\section*{Tip sway of a resist line on a compliant underlayer}

\textbf{Model.} A long resist line of height $H$ and width $w$ stands on an underlayer of thickness $t$, which is bonded to a rigid substrate. Axes: $x$ across the width from the centre of the foot, $y$ along the line, $z$ upward from the foot. Forces and moments are per unit length along $y$.

\textbf{Premises.}
\begin{itemize}
\item Resist ($E,\nu$) and underlayer ($E_u,\nu_u$) are isotropic and linearly elastic. Strains and rotations are small.
\item The line is a slender beam whose cross-sections stay plane, the foot included. Shear deformation of the line is left out of the model.
\item A uniform net pressure $p$ pushes the line toward $+x$ over its full height. There is no vertical load.
\item The underlayer acts as independent vertical springs that pull as well as push. The foot does not slide, until Problem 7 releases it.
\end{itemize}

\subsection*{Problem 1. Spring constant of the underlayer}

A column of underlayer is compressed along $z$ and cannot strain along $x$ or $y$. Find its modulus $M_u=\sigma_z/\varepsilon_z$ and the spring constant $k$ per unit area.

\textbf{Solution.} By symmetry $\sigma_x=\sigma_y$. Hooke's law with $\varepsilon_x=0$ reads
\begin{equation}
0=\sigma_x-\nu_u(\sigma_x+\sigma_z)
\quad\Rightarrow\quad
\sigma_x=\frac{\nu_u}{1-\nu_u}\,\sigma_z .
\end{equation}
Insert this in the law for the vertical strain:
\begin{equation}
E_u\varepsilon_z=\sigma_z-2\nu_u\sigma_x
=\sigma_z\,\frac{1-\nu_u-2\nu_u^2}{1-\nu_u}
=\sigma_z\,\frac{(1+\nu_u)(1-2\nu_u)}{1-\nu_u}.
\end{equation}
The constrained modulus is therefore
\begin{equation}
M_u=\frac{E_u(1-\nu_u)}{(1+\nu_u)(1-2\nu_u)} .
\label{eq:Mu}
\end{equation}
A vertical displacement $v$ of the top face gives the strain $v/t$ and the stress $M_u v/t$. Hence
\begin{equation}
k=\frac{M_u}{t}.
\label{eq:k}
\end{equation}

\subsection*{Problem 2. Rotational stiffness of the foot}

A moment $M_0$ tips the line toward $+x$. Find the foot rotation $\theta$ and the largest traction under the foot.

\textbf{Solution.} A plane foot has the upward displacement $v(x)=v_0-\theta x$. The springs push up on it with the traction $-kv$. With no vertical load,
\begin{equation}
\int_{-w/2}^{w/2}(-kv)\,dx=-kv_0w=0
\quad\Rightarrow\quad v_0=0 .
\end{equation}
The foot turns about its centre line. The traction is $k\theta x$: compression on the side toward which the line leans, tension on the other. Its restoring moment balances $M_0$:
\begin{equation}
M_0=\int_{-w/2}^{w/2}k\theta x^2\,dx=\frac{k w^3}{12}\,\theta .
\end{equation}
With \eqref{eq:k},
\begin{equation}
\theta=\frac{M_0}{K},\qquad K=\frac{M_u w^3}{12\,t}.
\label{eq:theta}
\end{equation}
The traction at the edge $x=w/2$ is
\begin{equation}
\sigma_e=\frac{k\theta w}{2}=\frac{6M_0}{w^2}.
\label{eq:edge}
\end{equation}
It contains neither $t$ nor $M_u$: a softer layer turns further and carries the same traction.

\subsection*{Problem 3. Plane-strain modulus of the line}

The long line cannot strain along $y$, and its side faces are free to move along $x$. Find the modulus $E'=\sigma_z/\varepsilon_z$ that governs bending.

\textbf{Solution.} Beam theory sets $\sigma_x=0$. The condition $\varepsilon_y=0$ gives $\sigma_y=\nu\sigma_z$. Then
\begin{equation}
E\varepsilon_z=\sigma_z-\nu\sigma_y=(1-\nu^2)\sigma_z
\quad\Rightarrow\quad
E'=\frac{E}{1-\nu^2}.
\label{eq:Ep}
\end{equation}
The resist is confined in one direction and the underlayer in two. This is why $E'$ and $M_u$ depend differently on Poisson's ratio.

\subsection*{Problem 4. Bending of a line on a rigid base}

Find the displacement $u_b(z)$ toward $+x$ for a clamped foot, and its value at the tip.

\textbf{Solution.} The pressure above the level $z$ exerts the moment
\begin{equation}
M(z)=\int_z^H p\,(z'-z)\,dz'=\frac{p(H-z)^2}{2}.
\label{eq:moment}
\end{equation}
With the bending stiffness $B=E'w^3/12$, the curvature is
\begin{equation}
u_b''=\frac{p(H-z)^2}{2B},\qquad u_b(0)=u_b'(0)=0 .
\end{equation}
Two integrations give
\begin{equation}
u_b(z)=\frac{p\,z^2\,(z^2-4Hz+6H^2)}{24B}.
\label{eq:profile}
\end{equation}
At the tip the bracket equals $3H^2$, so
\begin{equation}
\delta_b=u_b(H)=\frac{pH^4}{8B}=\frac{3pH^4}{2E'w^3}.
\label{eq:db}
\end{equation}

\subsection*{Problem 5. Tip sway added by the underlayer}

Let the foot rotate on its springs. (a) Find the added tip deflection $\delta_f$ and its ratio to $\delta_b$. (b) Compare the two contributions at lower levels of the line.

\textbf{Solution.} (a) The moment $M(z)$ is unchanged to first order in the deflection, and so is the curvature. What changes is the slope at the foot, from $0$ to $\theta$. Integration now gives
\begin{equation}
u(z)=u_b(z)+\theta z .
\end{equation}
From \eqref{eq:moment}, $M_0=M(0)=pH^2/2$. With \eqref{eq:theta},
\begin{equation}
\delta_f=\theta H=\frac{pH^3}{2K}=\frac{6pH^3t}{M_uw^3}.
\label{eq:df}
\end{equation}
Divide by \eqref{eq:db}:
\begin{equation}
r=\frac{\delta_f}{\delta_b}
=4\,\frac{t}{H}\,\frac{E'}{M_u}
=4\,\frac{t}{H}\,\frac{E}{(1-\nu^2)M_u}.
\label{eq:main}
\end{equation}
Pressure and width cancel. Both stiffnesses $B$ and $K$ scale as $w^3$, and their quotient is a length:
\begin{equation}
\lambda=\frac{B}{K}=\frac{tE'}{M_u},\qquad r=\frac{4\lambda}{H}.
\label{eq:lambda}
\end{equation}
The total tip sway is $\delta_b(1+r)$. For fixed layers a taller line has a smaller $r$, although $\delta_f$ itself grows as $H^3$.

(b) At height $z$ the ratio is
\begin{equation}
\frac{\theta z}{u_b(z)}=\frac{12\lambda H^2}{z^3-4Hz^2+6H^2z}.
\end{equation}
The derivative of the denominator, $3z^2-8Hz+6H^2$, has the discriminant $-8H^2<0$ and is positive. The ratio thus falls steadily from foot to tip, where it reaches $r$. Below the tip, the rotation has a larger share of the displacement than at the tip.

\subsection*{Problem 6. What the factor 4 owes to the load}

Replace the pressure by a force $Q$ toward $+x$ at height $a\le H$. Find the new ratio $r_a$. Recover the factor 4 for uniform pressure, and find the smallest ratio for loads that all push toward $+x$.

\textbf{Solution.} Below $a$ the moment is $Q(a-z)$. Above $a$ the line is straight. For a clamped foot,
\begin{equation}
u_b(a)=\frac{Qa^3}{3B},\qquad u_b'(a)=\frac{Qa^2}{2B},
\end{equation}
\begin{equation}
u_b(H)=u_b(a)+(H-a)\,u_b'(a)=\frac{Qa^2(3H-a)}{6B}.
\end{equation}
The foot rotation adds $QaH/K$ at the tip. Hence
\begin{equation}
r_a=\frac{6\lambda H}{a(3H-a)}.
\label{eq:ra}
\end{equation}

\emph{Uniform pressure.} Set $Q=p\,da$ and sum numerator and denominator separately:
\begin{equation}
r=\frac{\lambda H\displaystyle\int_0^H a\,da}{\displaystyle\int_0^H \tfrac16a^2(3H-a)\,da}
=\frac{\lambda H^3/2}{H^4/8}=\frac{4\lambda}{H}.
\end{equation}

\emph{Smallest ratio.} The product $a(3H-a)$ increases up to $a=H$, so $r_a$ is smallest for a force at the tip:
\begin{equation}
r_H=\frac{3\lambda}{H}.
\end{equation}
The ratio for a distributed load is a mean of the $r_a$, weighted by the positive bending contributions. It cannot fall below $3\lambda/H$. Loads near the foot bend the line little but still turn it, which raises the ratio.

\subsection*{Problem 7. Sliding of the foot}

Add independent tangential springs: the underlayer shears uniformly with modulus $G_u=E_u/[2(1+\nu_u)]$. Find the displacement $\delta_s$ that sliding adds under uniform pressure, and compare it with $\delta_f$.

\textbf{Solution.} The total force $pH$ is carried by the mean shear stress $pH/w$. The shear angle is this stress over $G_u$, and the top face moves by
\begin{equation}
\delta_s=\frac{pHt}{G_uw}.
\label{eq:ds}
\end{equation}
The whole line moves with it. Sliding leaves the moment at the foot unchanged, so $\delta_s$ adds to $\delta_b+\delta_f$. From \eqref{eq:Mu},
\begin{equation}
\frac{M_u}{G_u}=\frac{2(1-\nu_u)}{1-2\nu_u},
\end{equation}
and with \eqref{eq:df},
\begin{equation}
\frac{\delta_s}{\delta_f}=\frac{M_u}{6G_u}\,\frac{w^2}{H^2}
=\frac{1-\nu_u}{3(1-2\nu_u)}\,\frac{w^2}{H^2}.
\label{eq:slide}
\end{equation}
At fixed $\nu_u$, sliding loses weight against rotation as the aspect ratio $H/w$ grows. The thickness $t$ cancels because both displacements are proportional to it.

\subsection*{Problem 8. EUV resist on a thin organic adhesion layer: the ratio}

A model EUV resist line stands on an organic adhesion layer of given thickness. The other parameters are assumed:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
Underlayer thickness $t$ & 5~nm & given\\
Line height $H$ & 30~nm & assumed\\
Line width $w$ & 14~nm & assumed\\
Resist modulus $E$ & 2~GPa & assumed\\
Resist Poisson ratio $\nu$ & 0.35 & assumed\\
Underlayer modulus $E_u$ & 1~GPa & assumed\\
Underlayer Poisson ratio $\nu_u$ & 0.4 & assumed\\
Net pressure $p$ & 5~MPa & assumed
\end{tabular}
\end{center}

(a) Find $r$. (b) At which thickness $t_*$ would rotation and bending contribute equally at the tip? (c) What error follows from putting $E_u$ in place of $M_u$?

\textbf{Solution.} (a) Equations \eqref{eq:Ep} and \eqref{eq:Mu} give $E'=$ 2.28~GPa and $M_u=$ 2.14~GPa. The length in \eqref{eq:lambda} is $\lambda=$ 5.32~nm. With \eqref{eq:main},
\begin{equation}
r=4\,\frac{t}{H}\,\frac{E'}{M_u}=0.709.
\end{equation}
The layer is thin compared with the line, $t/H=$ 0.167, but the factor 4 multiplies this quotient.

(b) Setting $r=1$ in \eqref{eq:main} gives
\begin{equation}
t_*=\frac{HM_u}{4E'} ,
\end{equation}
which is 7.05~nm. The given layer is thinner, so bending remains the larger part.

(c) The ratio would be multiplied by $M_u/E_u=$ 2.14 and come out as 1.52. The model would then wrongly rank rotation above bending. Lateral confinement of the layer has to be kept.

\subsection*{Problem 9. EUV resist on a thin organic adhesion layer: the sway}

For the same model line, find (a) the tip deflections, (b) the rotation and the edge strain of the underlayer, and (c) the resist modulus that would be inferred from $\delta_b+\delta_f$ if the base were taken as rigid.

\textbf{Solution.} (a) Equations \eqref{eq:db}, \eqref{eq:df} and \eqref{eq:ds} give:

\begin{center}
\begin{tabular}{ll}
Contribution at the tip & Displacement (nm)\\ \hline
Bending, $\delta_b$ & 0.971\\
Foot rotation, $\delta_f=r\delta_b$ & 0.689\\
Bending and rotation, $\delta_b(1+r)$ & 1.66\\
Foot sliding, $\delta_s$ & 0.150\\
All three & 1.81
\end{tabular}
\end{center}

Of the two motions that the underlayer permits, rotation is the larger here: $\delta_s/\delta_f=$ 0.218, in accord with \eqref{eq:slide}.

The comparison at lower levels of the line in Problem 5(b) is plotted here for the model line, with sliding left out and all parameters held at the values tabulated in Problem 8. Rotation gives the larger displacement up to $z=$ 15.0~nm, and bending gives the larger one from there to the tip.

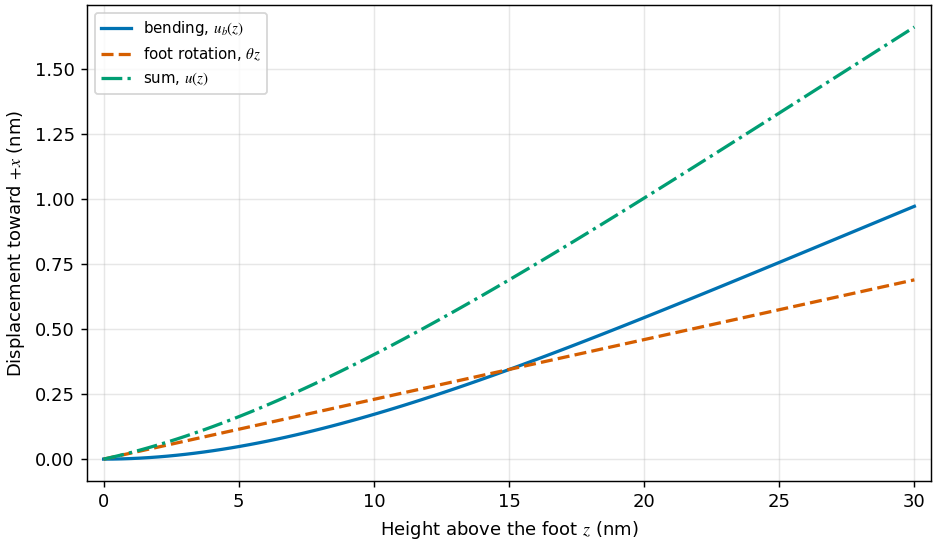

(b) The foot turns by $\theta=\delta_f/H=$ 0.0230~rad. From \eqref{eq:edge} with $M_0=pH^2/2$, the edge traction and edge strain are
\begin{equation}
\sigma_e=\frac{3pH^2}{w^2},\qquad
\varepsilon_e=\frac{\sigma_e}{M_u}.
\end{equation}
Their values are 68.9~MPa and 0.0321. The layer is compressed by this strain at one edge of the foot and stretched by it at the other.

(c) A rigid-base analysis equates $\delta_b(1+r)$ with \eqref{eq:db}. At fixed $\nu$ it returns the apparent modulus
\begin{equation}
E_{\mathrm{app}}=\frac{E}{1+r},
\end{equation}
here 1.17~GPa instead of the assumed 2~GPa. The missing stiffness belongs to the underlayer: in this model the 5~nm layer raises the tip sway from 0.971~nm to 1.66~nm through foot rotation alone.